# Screened interaction and Frenkel disorder: response to four changes

## Question

A rock-salt crystal at 650 K contains silver interstitials of effective charge $+q$ and silver vacancies of effective charge $-q$, with $q=e$. This cation Frenkel disorder is an assumption of the model. The model takes two compiled values for AgBr: the lattice constant $a=$ 5.772 Å (Jana 2018, temperature not stated) and the static dielectric constant $\varepsilon_r=$ 12.5 (Rakita 2019, 300 K). Both are assumed to hold at all temperatures used here.

Without defect interactions the formation free energy of a pair is $g_0=h_0-Ts_0$, with an assumed enthalpy $h_0=$ 1.1 eV and an assumed entropy $s_0=$ 5 $k$, where $k$ is the Boltzmann constant. Interstitials are assumed to sit at the centres of the small cubes of edge $a/2$. An interstitial and a vacancy at the shortest possible distance, $\sqrt3\,a/4$, are taken to have recombined. The distance of closest approach is therefore set to the next one, $R=\sqrt{11}\,a/4$, and is assumed to be the same for every pair of charged defects.

Predict the sign and then the size of the change in defect concentration when one condition is altered and the other inputs stay fixed:

- **(a)** the dielectric constant rises to 13.5;
- **(b)** the temperature falls to 640 K;
- **(c)** the closest approach grows to $R'=\sqrt{19}\,a/4$;
- **(d)** the crystal receives $c=$ 10¹⁹ $\text{cm}^{-3}$ divalent cations on silver sites.

## Solution

### 1. The reference state

**Potential of the cloud.** Let $n$ be the number of interstitials per volume, equal to the number of vacancies, and let $\varepsilon=\varepsilon_r\varepsilon_0$. Around a defect of charge $q$, the mean charge density of the other defects is taken as linear in the potential $\phi$. Poisson's equation then reads, for $r>R$,

$$\frac1r\frac{d^2(r\phi)}{dr^2}=\kappa^2\phi,\qquad \kappa^2=\frac{2nq^2}{\varepsilon kT}.$$

For $r<R$ there is no cloud charge, so $\phi=q/(4\pi\varepsilon r)+\phi_c$ with a constant $\phi_c$. The solution that vanishes at infinity and has the correct field at $R$ is

$$\phi(r)=\frac{q\,e^{-\kappa(r-R)}}{4\pi\varepsilon r(1+\kappa R)}\quad(r>R).$$

Continuity of the potential at $R$ gives the part due to the cloud:

$$\phi_c=-\frac{q\kappa}{4\pi\varepsilon(1+\kappa R)}.$$

**Activity coefficient.** The charge of one defect is raised from 0 to $q$ while $\kappa$, which is set by all the others, stays fixed. The work done against $\phi_c$ is the excess chemical potential:

$$kT\ln\gamma=\int_0^q\phi_c(q')\,dq'=-\frac{q^2\kappa}{8\pi\varepsilon(1+\kappa R)}.$$

The result is even in the charge, so interstitials and vacancies have the same $\gamma$.

**Mass action.** A cubic cell holds 4 cation sites and 8 interstitial sites. With $N=4/a^3$ cation sites per volume there are $2N$ interstitial sites. For dilute defects, equilibrium of pair creation requires

$$g_0+kT\ln\frac{n\gamma}{2N}+kT\ln\frac{n\gamma}{N}=0.$$

Hence $n=n_0/\gamma$, where $n_0=\sqrt2\,N e^{-g_0/2kT}$ is the ideal concentration. Define

$$L=-\ln\gamma,\qquad \ell=\frac{q^2}{4\pi\varepsilon kT},\qquad x=\kappa R,\qquad b=\frac{\ell}{R}.$$

The concentration then follows from

$$\ln n=\ln n_0+L,\qquad L=\frac{b}{2}\,\frac{x}{1+x},\qquad x^2=8\pi\ell R^2n.$$

The formation free energy of a pair is lowered by $2kTL=q^2\kappa/[4\pi\varepsilon(1+\kappa R)]$. This is a shift of the free energy. Part (b) shows that the enthalpy read from the temperature slope behaves differently.

**Numbers.** The lengths are $R=$ 0.479 nm and $\ell=$ 2.06 nm, so $b=$ 4.30. The ideal concentration is $n_0=$ 1.95 × 10¹⁹ $\text{cm}^{-3}$. Solving the equation for $n$ gives:

| Quantity | Value |
|---|---|
| $n$ | 4.95 × 10¹⁹ $\text{cm}^{-3}$ |
| $n/n_0=1/\gamma$ | 2.54 |
| $n/N$ | 0.238 % |
| $x=\kappa R$ | 0.765 |
| $L$ | 0.932 |
| $g_0$ | 0.820 eV |
| lowering of $g_0$ | 0.104 eV |

The reduced potential at closest approach, $q\phi(R)/kT=b/(1+x)$, equals 2.43. Since it exceeds 1, the linear response of the cloud is a postulate of this model and not an expansion in a small potential.

### 2. The rule for small changes

More defects screen more strongly, and stronger screening favours more defects. The strength of this feedback is

$$D=\frac{\partial L}{\partial\ln n}=\frac{x}{2}\frac{\partial L}{\partial x}=\frac{b}{4}\frac{x}{(1+x)^2}=\frac{L}{2(1+x)}.$$

The factor $x/(1+x)^2$ has its maximum, $1/4$, at $x=1$. Therefore $D\le b/16$. If $b<16$, the function $\ln n-L$ rises steadily with $n$. Because $L$ lies between 0 and $b/2$, this function runs from $-\infty$ to $+\infty$, and the equation has exactly one solution. That condition is met in the reference state and in all four changes.

For any input $p$, differentiating $\ln n=\ln n_0+L$ gives

$$\frac{d\ln n}{d\ln p}=\frac{1}{1-D}\left[\frac{\partial\ln n_0}{\partial\ln p}+\left(\frac{\partial L}{\partial\ln p}\right)_{n}\right].$$

The bracket is the direct effect, which fixes the sign because $D<1$. The prefactor is the feedback. Here $D=$ 0.264, so the feedback multiplies each direct effect by 1.36.

### 3. Answers

#### (a) Larger dielectric constant

**Reasoning.** A larger $\varepsilon$ weakens the attraction between a defect and its cloud. It also makes the cloud more diffuse, because $\kappa$ falls. Both effects reduce $L$. The ideal concentration is unchanged, since $g_0$ is held fixed. The concentration must fall.

**Calculation.** In $L=\ell\kappa/[2(1+\kappa R)]$ the factor $\ell\propto1/\varepsilon$ contributes $-L$. In $\kappa^2$, the quantities $n$ and $1/\varepsilon$ enter in the same way, so the change in $\kappa$ contributes $-D$. Hence

$$\frac{d\ln n}{d\ln\varepsilon}=-\frac{L+D}{1-D},$$

which equals −1.62. Applied as a power law, this predicts a fall of 11.7 %. Solving the equation again at the new dielectric constant gives a fall of 10.9 %. The lowering of the pair free energy shrinks from 0.104 eV to 0.0914 eV.

#### (b) Lower temperature

**Reasoning.** Cooling lowers $n_0$, because creating a pair costs enthalpy. At fixed $n$, however, cooling strengthens the screened interaction: $T$ enters $L$ only through the product $\varepsilon T$, so the direct effect on $L$ has the same form as in (a). The two direct effects oppose each other. The thermal term $h_0/2kT=$ 9.82 exceeds $L+D=$ 1.20, so the concentration falls.

A second question is whether it falls faster or more slowly than $n_0$. The strengthened interaction slows the fall, while the loss of screening defects speeds it up. The calculation decides between them.

**Calculation.** With $\partial\ln n_0/\partial\ln T=h_0/2kT$,

$$\frac{d\ln n}{d\ln T}=\frac{h_0/2kT-L-D}{1-D}.$$

Subtract the ideal slope $h_0/2kT$ and use $L=2(1+x)D$:

$$\frac{d\ln n}{d\ln T}-\frac{h_0}{2kT}=\frac{D}{1-D}\left[\frac{h_0}{2kT}-3-2x\right].$$

The real slope is steeper than the ideal one when $h_0>2kT(3+2x)$. The right-hand side is 0.508 eV, below the assumed $h_0$. The loss of screening defects therefore wins.

Define the apparent pair enthalpy by $h_{\text{app}}=2kT^2\,d\ln n/dT$. It equals 1.31 eV, which is larger than $h_0$, although the interaction lowers the pair free energy. The enhancement $1/\gamma$ itself rises with temperature, and this rise adds to the slope.

Extrapolation with constant $h_{\text{app}}$,

$$\ln\frac{n(T')}{n(T)}=\frac{h_{\text{app}}}{2k}\left(\frac1T-\frac1{T'}\right),$$

predicts a fall of 16.7 %. The new solution of the full equation gives 16.8 %, whereas $n_0$ falls by 14.2 %. The enhancement drops from 2.54 to 2.46.

#### (c) Larger closest approach

**Reasoning.** The cloud now begins farther from the defect. Its opposite charge produces a weaker potential at the centre, so $L$ is smaller. With $n_0$ unchanged, the concentration falls.

**Calculation.** At fixed $n$, both $\ell$ and $\kappa$ are unaffected by $R$. Differentiating the factor $1/(1+\kappa R)$ gives

$$\frac{d\ln n}{d\ln R}=-\frac{1}{1-D}\,\frac{Lx}{1+x},$$

which equals −0.549. The increase of $R$ from 0.479 nm to 0.629 nm then predicts a fall of 13.9 %. The full equation gives 13.1 %.

The extra factor $x/(1+x)$ shows when this input matters. For $x\to0$ the sensitivity vanishes faster than $L$, because a cloud much wider than $R$ is hardly altered by a small change of its inner edge.

#### (d) Divalent cations

**Reasoning.** A divalent cation on a silver site has effective charge $+e$. All of these cations are assumed to remain unpaired and to take part in the equilibrium cloud with the same $R$. Neutrality requires $n_v=n_i+c$, where $n_v$ and $n_i$ are the vacancy and interstitial concentrations. Vacancies must therefore become more numerous than interstitials.

Mass action pushes interstitials down as vacancies go up. Screening acts against this: the added charges increase $\kappa$, which raises the product $n_in_v$. The vacancies gain from both effects. For the interstitials the effects compete, and the feedback $D$ decides the sign.

**Calculation.** All charged species contribute to the screening:

$$\kappa^2=\frac{q^2(n_i+n_v+c)}{\varepsilon kT}=\frac{2n_vq^2}{\varepsilon kT}.$$

Thus $L$ is the same function as before, evaluated at $n_v$, and

$$n_v(n_v-c)=n_0^2\,e^{2L(n_v)}.$$

Taking the logarithm of $n_in_v=n_0^2e^{2L(n_v)}$ and differentiating gives

$$\frac{d\ln n_i}{d\ln n_v}=2D-1.$$

The interstitials decrease if $D<1/2$. Since $D\le b/16$, the condition $b<8$ guarantees this at every dilute dopant level, and the model satisfies it.

For small $c$, write $n_v=n+\delta_v$ and $n_i=n+\delta_i$. Then $\delta_i=(2D-1)\delta_v$ and $\delta_v-\delta_i=c$, so

$$\delta_v=\frac{c}{2(1-D)},\qquad \delta_i=-\frac{(1-2D)\,c}{2(1-D)}.$$

Without interactions, $D=0$ and the dopant charge is shared equally: half is balanced by new vacancies and half by lost interstitials. Here the shares are 0.679 and 0.321. Screening shifts the balance towards creating vacancies.

For the stated $c$, the linear formulas predict 13.7 % more vacancies and 6.48 % fewer interstitials. The full equation gives 14.2 % more and 6.04 % fewer. The product $n_in_v$ grows by a factor of 1.07, while in an ideal solution it would remain constant.

The changes of $n_v$ and $n_i$ relative to the undoped concentration $n$ are plotted against the dopant concentration $c$, with $T=$ 650 K, $\varepsilon_r=$ 12.5, $R=$ 0.479 nm and the assumed $h_0$ and $s_0$ held fixed. The vacancies gain more than the interstitials lose over the whole range. Both full curves bend upwards from the straight lines of the small-change rule, which therefore underestimates the gain in vacancies and overestimates the loss of interstitials.

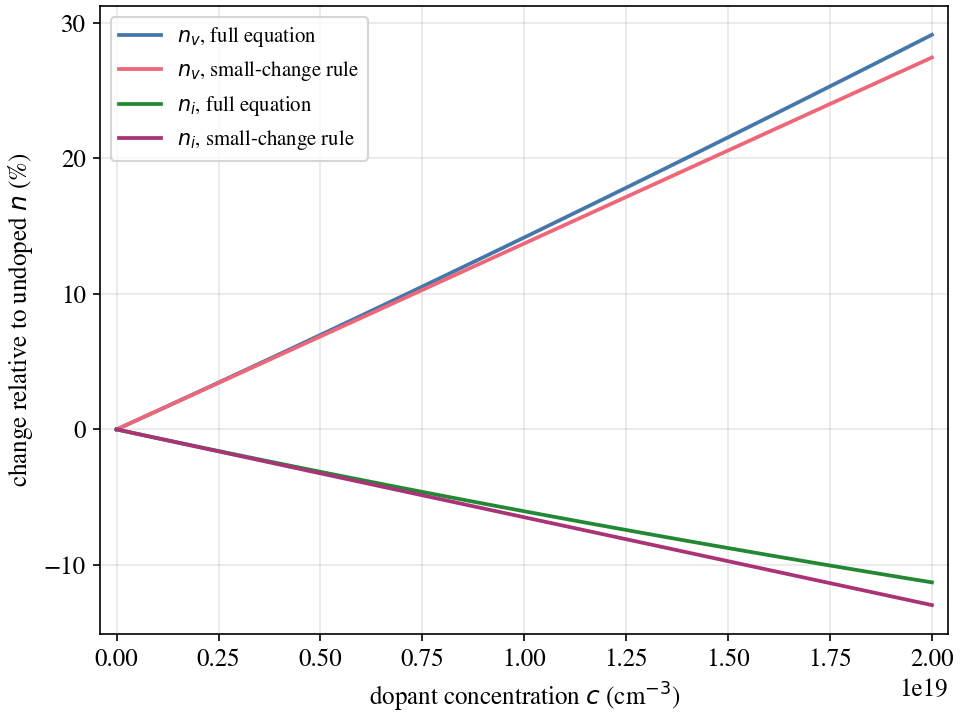

### 4. Summary of the responses

| Change | Quantity | Small-change rule (%) | Full equation (%) |
|---|---|---|---|
| (a) $\varepsilon_r$ up | $n$ | −11.7 | −10.9 |
| (b) $T$ down | $n$ | −16.7 | −16.8 |
| (c) $R$ up | $n$ | −13.9 | −13.1 |
| (d) dopant added | $n_v$ | 13.7 | 14.2 |
| (d) dopant added | $n_i$ | −6.48 | −6.04 |

These are results of the model with its assumed $h_0$, $s_0$ and $R$. They hold under the premises used: dilute defects, a linear cloud outside $R$, a fixed permittivity in each state, and electrostatic interaction as the sole departure from ideal mixing.